WIGNER CAUSALITY BOUND AND THE UPPER LIMIT ON THE EFFECTIVE RANGE

1. Premises and conventions

P1. A particle of mass m obeys the nonrelativistic Schrödinger equation in a central potential V(r). There is one channel, and the s wave is considered.

P2. V is local, real and independent of energy. It is piecewise continuous for r > 0, and rV(r) is bounded, so a Coulomb singularity at the origin is admitted.

P3. V(r) = 0 for r > R, with R finite.

Write E = ½ħ²k²/m with k > 0, put ε = k², and define U by V = ½ħ²U/m. A prime means ∂/∂r and a subscript k means ∂/∂k at fixed r. With the wave function written as u(r)/r,

u″ = (U − k²)u,  u(0) = 0.  (1)

The s-wave phase shift δ₀ is written δ. It and the normalisation of u are fixed by

u = sin(kr + δ)  for r ≥ R.  (2)

The phase at the edge of the potential is θ = kR + δ. The scattering length a and the effective range r₀ are defined by

g(ε) ≡ k cot δ = −1/a + ½ r₀k² + O(k⁴).  (3)

Section 2 shows that δ is differentiable in k and gives the condition under which (3) exists.

2. The regular solution and its dependence on energy

Let φ solve (1) with φ(0) = 0 and φ′(0) = 1. Two integrations give

φ(r) = r + ∫₀^r (r − t)[U(t) − ε] φ(t) dt.  (4)

Iterate (4), starting from the term r. For ε in any bounded region of the complex plane, P2 supplies a constant M with |U(t) − ε| ≤ M/t on 0 < t ≤ R. Since

∫₀^r (r − t) tⁿ dt = rⁿ⁺²/[(n + 1)(n + 2)],

induction bounds the nth term of the iteration by Mⁿrⁿ⁺¹/[n!(n + 1)!]. The series therefore converges uniformly. Each term is a polynomial in ε, so by the Weierstrass theorem φ is an entire function of ε. The same holds for

φ′(r) = 1 + ∫₀^r [U(t) − ε] φ(t) dt.

Both functions are real for real ε, and derivatives in ε may be taken under the integrals.

For r ≥ R the equation is free. Matching value and slope at R gives

φ = A cos kr + B (sin kr)/k,

A = φ(R) cos kR − φ′(R) (sin kR)/k,
B = φ′(R) cos kR + kφ(R) sin kR.  (5)

The functions cos kR, (sin kR)/k and k sin kR are entire in k², so A and B are entire in ε. They cannot vanish together: that would make φ(R) = φ′(R) = 0 and hence φ ≡ 0, against φ′(0) = 1.

Put φ = Cu and compare (5) with (2):

C sin δ = A,  C cos δ = B/k,  C = (A² + B²/k²)^(1/2) > 0.  (6)

Thus δ is the argument of the nonzero number B/k + iA. It can be chosen as a smooth function of k for k > 0, and u = φ/C is then smooth in k as well. Adding a fixed multiple of π to δ changes at most the sign of u and affects none of the results.

From (6), g = B/A. The statements about r₀ need one more premise.

P4. A(0) ≠ 0.

Then g is analytic in ε near ε = 0, the expansion (3) exists, and

1/a = −B(0)/A(0),  r₀ = 2 dg/dε at ε = 0.  (7)

P4 excludes a = 0, where g has a pole at threshold. It admits 1/a = 0.

3. The Wronskian identity

Differentiate (1) with respect to k. By P2, U does not depend on k, so

u_k″ = (U − k²)u_k − 2ku.  (8)

Define W = u′u_k − u u_k′. In its derivative the terms u′u_k′ cancel, and (1) and (8) give

W′ = u″u_k − u u_k″ = 2ku².

The potential has dropped out. At the origin u = 0 for every k, hence u_k = 0 there too. The slopes u′ and u_k′ are finite by section 2, so W(0) = 0. W is continuous, because u, u_k and their slopes are continuous at the steps of U. Integration from 0 to R yields

W(R) = 2kI,  I ≡ ∫₀^R u² dr.  (9)

The function u is real and does not vanish identically inside the sphere. Therefore I > 0.

4. The Wigner bound

W(R) can also be found from the exterior form (2). At r = R,

u = sin θ,
u′ = k cos θ,
u_k = (R + dδ/dk) cos θ,
u_k′ = cos θ − k(R + dδ/dk) sin θ.

Insert these and use cos²θ + sin²θ = 1:

W(R) = k(R + dδ/dk) − ½ sin 2θ.

Equate this to (9) and divide by k:

dδ/dk = −R + sin(2kR + 2δ)/(2k) + 2I.  (10)

Dropping the positive term 2I gives the Wigner bound,

dδ/dk ≥ b ≡ −R + sin(2kR + 2δ)/(2k).  (11)

It holds at every k > 0 under P1 to P3, whatever the depth, sign or shape of the potential. Under these premises the inequality is strict, and the margin is 2I.

Since the sine is at least −1, a weaker form without δ on the right follows:

dδ/dk ≥ −R − 1/(2k).  (12)

Any radius beyond which V vanishes may serve as R. At fixed k and δ,

∂b/∂R = −1 + cos 2θ = −2 sin²θ ≤ 0,

so the smallest admissible radius gives the strongest bound.

5. The bound as a statement of causality

Outside the sphere, (2) is proportional to exp(−ikr) − exp(ikr + 2iδ). Attach the time factor exp(−iEt/ħ) and superpose these waves with a real amplitude peaked narrowly about k. Define the centre of each part of the packet as the point where its phase is stationary in k. With v = ħk/m,

incoming centre:  r = −vt,
outgoing centre:  r = vt − 2 dδ/dk.

For V = 0 the phase shift is zero and the outgoing centre is at r = vt. The potential therefore delays it by

τ = (2/v) dδ/dk.  (13)

The incoming centre crosses r = R at t = −R/v. The outgoing centre crosses it at t = R/v + τ. The interval between the two crossings is T = τ + 2R/v. Insert (10) and use kv = 2E/ħ:

T = 4I/v + (ħ/2E) sin 2θ ≥ −ħ/(2E).  (14)

The incoming part of sin(kr + δ) has amplitude ½ and flux v/4. Hence 4I/v is the probability stored in the sphere divided by the incoming flux, a positive time. The second term comes from the interference of the incoming and outgoing waves: outside the sphere u² = ½ − ½ cos(2kr + 2δ), and the sine in (10) cancels the change in the integral of this cosine when R is moved outward.

Equation (14) is the causal content of the bound. The outgoing centre cannot leave the sphere more than ħ/(2E) before the incoming centre reaches it.

6. The limit at threshold

Assume P4 from here on. The aim is to rewrite (10) in terms of g, which is regular at k = 0.

Continue the exterior wave (2) into the sphere and integrate its square:

2∫₀^R sin²(kr + δ) dr = R − (sin 2θ)/(2k) + (sin 2δ)/(2k).

Use this to eliminate −R + (sin 2θ)/(2k) from (10):

dδ/dk = (sin 2δ)/(2k) + 2∫₀^R [u² − sin²(kr + δ)] dr.  (15)

For small k > 0, P4 and (6) give sin δ ≠ 0. Differentiating g = k cot δ,

dg/dk = cot δ − (k/sin²δ) dδ/dk.

On inserting (15), its first term contributes −(sin 2δ)/(2 sin²δ) = −cot δ, which cancels the cot δ in front. With dε = 2k dk the remainder is

dg/dε = ∫₀^R (ψ² − w²) dr,  (16)

where

w = u/sin δ = φ/A,
ψ = sin(kr + δ)/sin δ = cos kr + g (sin kr)/k.

Here w is the true solution and ψ is the free solution that coincides with it for r ≥ R. By section 2 and P4 both have limits as k → 0, uniformly on 0 ≤ r ≤ R:

w → w₀ = φ₀/A(0),  ψ → 1 − r/a,

with φ₀ the regular solution at zero energy. The limit may thus be taken under the integral, and (7) gives

r₀ = 2∫₀^R (1 − r/a)² dr − 2∫₀^R w₀² dr.  (17)

The first term depends on a and R alone:

r_max ≡ 2∫₀^R (1 − r/a)² dr = 2[R − R²/a + R³/(3a²)].  (18)

The integral of w₀² is positive. Therefore

r₀ ≤ 2[R − R²/a + R³/(3a²)].  (19)

This is the upper limit on the effective range, valid under P1 to P4. For 1/a = 0 it reads r₀ ≤ 2R.

For finite a the same limit can be read directly from (11). Choose the branch with δ → 0 at threshold. Inverting (3),

δ = −ak + γk³ + O(k⁵),  γ = a³/3 − a²r₀/2.

The two sides of (11) become

dδ/dk = −a + 3γk² + O(k⁴),
b = −a + [γ − (2/3)(R − a)³]k² + O(k⁴).

Both tend to −a, so the terms of order k⁰ give no condition. The terms of order k² give

dδ/dk − b = [2γ + (2/3)(R − a)³]k² + O(k⁴)
= a²(r_max − r₀)k² + O(k⁴).  (20)

The left side is positive for every k > 0. The coefficient of k² therefore cannot be negative, which is (19) again.

7. Consequences

(a) Size of the limit. Completing the square in (18),

r_max = R/2 + (2R/3)(R/a − 3/2)².

At fixed R the limit is thus at least R/2, and it takes this value at a = 2R/3. The inequality (19) puts no restriction on negative r₀.

(b) Least range. From (18), ∂r_max/∂R = 2(1 − R/a)², which is positive except at R = a. So r_max rises monotonically from zero with R, and (19) can be inverted. For finite a write

r_max = (2a/3)[1 − (1 − R/a)³].

Solving r_max = r₀ for the radius gives, for r₀ > 0 and either sign of a,

R ≥ R_min = a[1 − (1 − 3r₀/(2a))^(1/3)],  (21)

with the real cube root. For 1/a = 0 the result is R ≥ r₀/2. No potential that satisfies the premises and vanishes beyond a radius smaller than R_min can produce the given pair a, r₀.

(c) Zero range. Define a zero-range force as the limit of a sequence of potentials, each satisfying P1 to P4, in which R → 0 while 1/a tends to a finite value, zero included. Each of the three terms of (18) then tends to zero. By (19) the upper limit of r₀ along the sequence is at most zero. If r₀ converges, the zero-range force has

r₀ ≤ 0.  (22)

A positive effective range at a given nonzero a therefore requires a finite range, or else an interaction that violates P1 or P2.

8. The limit cannot be lowered

By (17), r₀ approaches r_max when the zero-energy wave is expelled from the sphere. Two constructions achieve this.

First take an impenetrable sphere, defined by u = 0 for r ≤ R. Then δ = −kR, θ = 0 and dδ/dk = −R, so (11) is an equality. Also

g = −k cot kR = −1/R + Rk²/3 + O(k⁴).

Hence a = R and r₀ = 2R/3, which is r_max at a = R.

For any other nonzero a, extend P2 to admit a thin shell at r = R, defined by the jump condition

u′(R+) − u′(R−) = −λu(R),

with λ real and independent of energy. The slope u_k′ jumps by −λu_k, so the two jumps cancel in W. Equations (10) and (17) still hold, with the outer slope used in (5).

Inside the shell put a barrier U = κ². The zero-energy solution that joins 1 − r/a at R is

w₀ = (1 − R/a) (sinh κr)/(sinh κR).

Its logarithmic derivative at R is κ coth κR on the inside and −1/(a − R) on the outside. The choice

λ = κ coth κR + 1/(a − R)

therefore produces the prescribed a for every κ. Equation (17) gives

r_max − r₀ = (1 − R/a)² [(coth κR)/κ − R/sinh²κR].  (23)

This tends to zero as κ → ∞. In the class of potentials with such a shell, no function of a and R smaller than r_max bounds r₀.

9. The flat well in closed form

Let V = −V₀ for r < R, with V₀ > 0. Define K > 0 by V₀ = ½ħ²K²/m, and put q = (K² + k²)^(1/2). The regular solution inside is φ = (sin qr)/q. Matching value and slope to C sin(kr + δ) gives

sin θ = k (sin qR)/√D,  cos θ = q (cos qR)/√D,
D = k² sin²qR + q² cos²qR,

and the interior wave is u = k (sin qr)/√D. The phase shift is

δ = −kR + arctan[(k/q) tan qR]  (mod π).

Differentiate it, using dq/dk = k/q:

dδ/dk = −R + [k²R + K² (sin 2qR)/(2q)]/D.  (24)

The bound follows from sin 2θ = 2 sin θ cos θ, and the margin from integrating u²:

b = −R + q (sin 2qR)/(2D),  (25)

2I = k²[R − (sin 2qR)/(2q)]/D.  (26)

Since q² − k² = K², the sum of (25) and (26) is (24), as (10) requires.

At zero energy, take cos KR ≠ 0. Equation (5) gives B(0) = cos KR and A(0) = (sin KR)/K − R cos KR, so that

a = R − (tan KR)/K.  (27)

For a ≠ 0 the normalised solution is w₀ = −(sin Kr)/(Ka cos KR). Integrate its square and substitute tan KR = K(R − a):

2∫₀^R w₀² dr = [R(1 + tan²KR) − (tan KR)/K]/(K²a²)
= R(1 − R/a)² + 1/(K²a).  (28)

Subtracting this from (18),

r₀ = R − R³/(3a²) − 1/(K²a).  (29)

Now let R → 0 at fixed finite a ≠ 0. By (27), (tan KR)/(KR) = 1 − a/R diverges, and this equation has a root with KR → π/2. Along that root K → ∞, and (29) gives r₀ → 0. The equality in (22) is thus reached by a shrinking well.

10. Numerical illustration: a model muffin-tin sphere for Cu

A muffin-tin potential is spherical inside a sphere about the atom and constant outside it. Take one such sphere, extend the constant to infinity and choose it as the zero of energy. P3 then holds with R equal to the muffin-tin radius.

Represent the Cu sphere by a flat well with an assumed radius R = 1.3 Å and an assumed depth V₀ = 10 eV. The scattered particle is an electron with the free mass. All numbers below belong to this model and are not properties of real copper.

The well has K = 1.62 Å⁻¹ and KR = 2.11. Equations (24) to (26) give, at three energies:

E (eV);  k (Å⁻¹);  dδ/dk (Å);  b (Å);  2I (Å)
0.1;  0.162;  -2.229;  -2.285;  0.056
1;  0.512;  -1.633;  -1.981;  0.348
5;  1.15;  -0.952;  -1.580;  0.628

In each row the slope lies above b by the margin 2I. In the first two rows it lies below −R, so the sine term cannot be omitted from (11).

The slope dδ/dk and its bound b, from (24) and (25), are plotted against the energy for the model sphere with R = 1.3 Å and V₀ = 10 eV. The slope falls below −R at low energy but stays above b throughout, and the gap between the curves is the margin 2I. Towards threshold the gap closes and both curves tend to −a = −2.34 Å, which is why the limit on r₀ comes from the terms of order k² in (20).

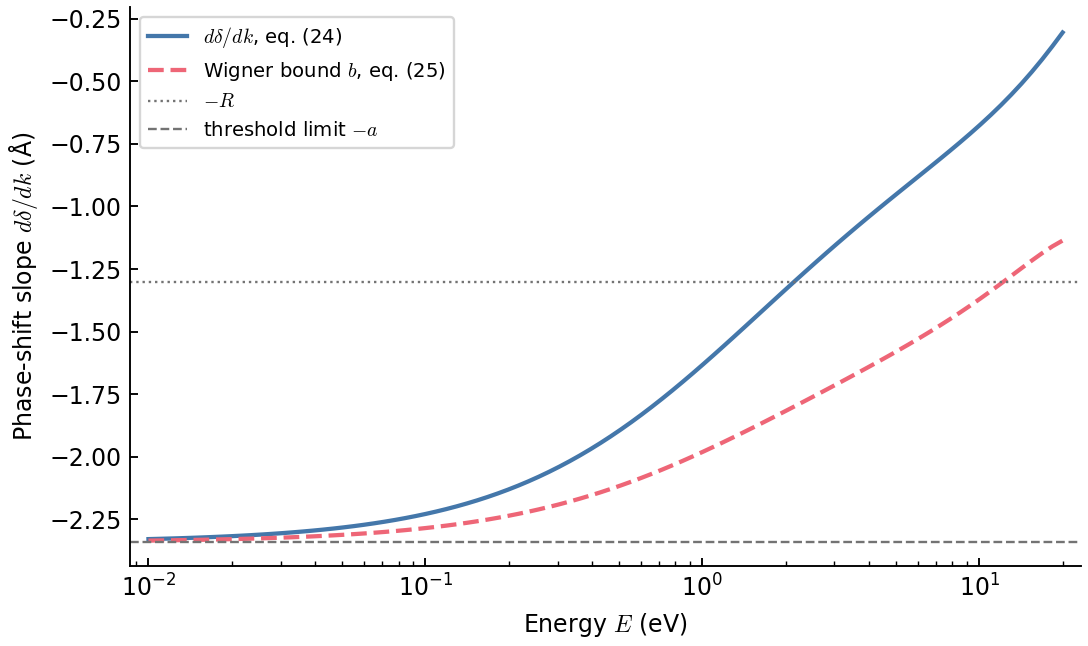

At E = 1 eV the delay (13) is τ = −5.51 × 10⁻¹⁶ s, and the interval between the crossings is T = −1.12 × 10⁻¹⁶ s. This interval is negative, but it lies above the limit −ħ/(2E) = −3.29 × 10⁻¹⁶ s set by (14).

At threshold, (27), (29) and (18) give

a = 2.34 Å,
r₀ = 1.00 Å,
r_max = 1.42 Å.

The effective range obeys (19), with r₀/r_max = 0.705. The difference r_max − r₀ = 0.420 Å is the interior integral (28).

Conversely, put this pair a, r₀ into (21). Any potential satisfying P1 to P4 that reproduces both threshold parameters of the model sphere must extend at least to R_min = 0.680 Å, which is 0.52 of the assumed muffin-tin radius.